# Why a flat barrier top costs a fixed number of electrons

When a pixel's transfer gate opens too little, electrons must climb thermally out of the photodiode over a remaining barrier. Each departure makes the climb higher for the next electron. The curves follow from a rate model of a deliberately laggy silicon pixel, with a barrier linear in the stored charge. A flat barrier top scatters electrons back and multiplies the rate by a constant $\theta<1$.

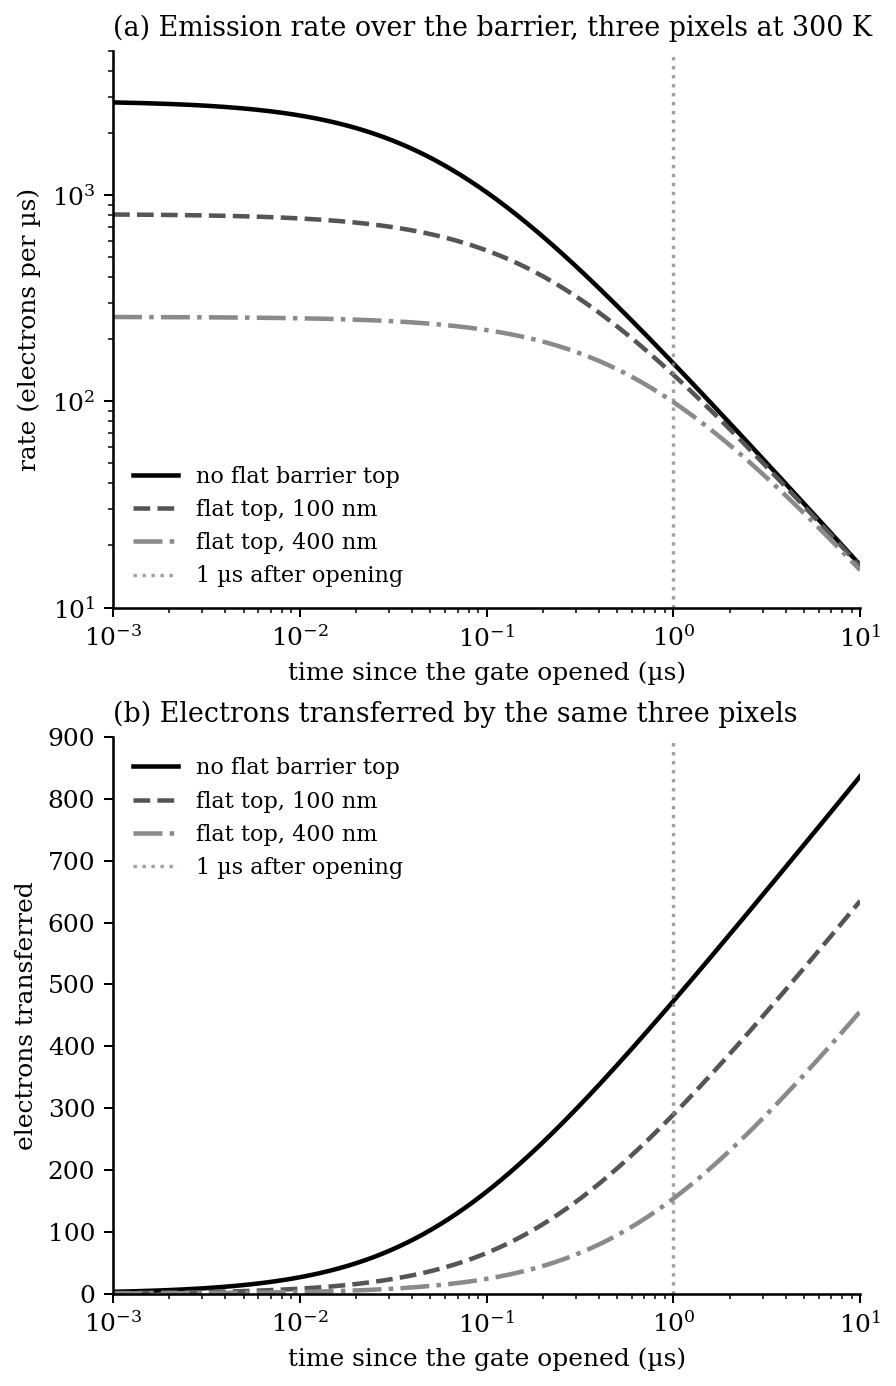

**The plateaus: a fixed barrier.** At first, too few electrons have left to matter. Each pixel emits at its initial rate $\theta R_0$, where $R_0$ is the rate without scattering. The heights at the left of (a) therefore compare the values of $\theta$ directly.

**The bends: feedback.** Let $N_T$ be the number of electrons whose loss raises the barrier by $k_BT$. After $y$ electrons have left, the rate is

$$R=\theta R_0e^{-y/N_T}=\frac{N_T}{t+t_c},\qquad t_c=\frac{N_T}{\theta R_0}.$$

At $t_c$ the rate has halved. Find that point on each curve: the lower the plateau, the later it comes.

**The merger: lost memory.** For $t\gg t_c$, $R\approx N_T/t$, which contains neither $\theta$ nor $R_0$. At the right edge of (a), 16 electrons per µs times 10 µs gives $N_T\approx160$.

**The parallel rises: a lasting deficit.** On the logarithmic time axis of (b), the slope is $dy/d\ln t=tR$, which tends to $N_T$ for every pixel. Equal late rates require equal $\theta e^{-y/N_T}$, so a scattering pixel must lag by

$$\Delta y=N_T\ln(1/\theta).$$

Its lower barrier then exactly offsets its scattering. The solid and dash-dotted plateaus differ by a factor of about 11, so $\Delta y\approx160\times2.4\approx380$ electrons. Compare this with their vertical separation at the right edge of (b), then predict the dashed curve's deficit from its own plateau.

The logarithmic rise lasts only while the well holds many more than $N_T$ electrons.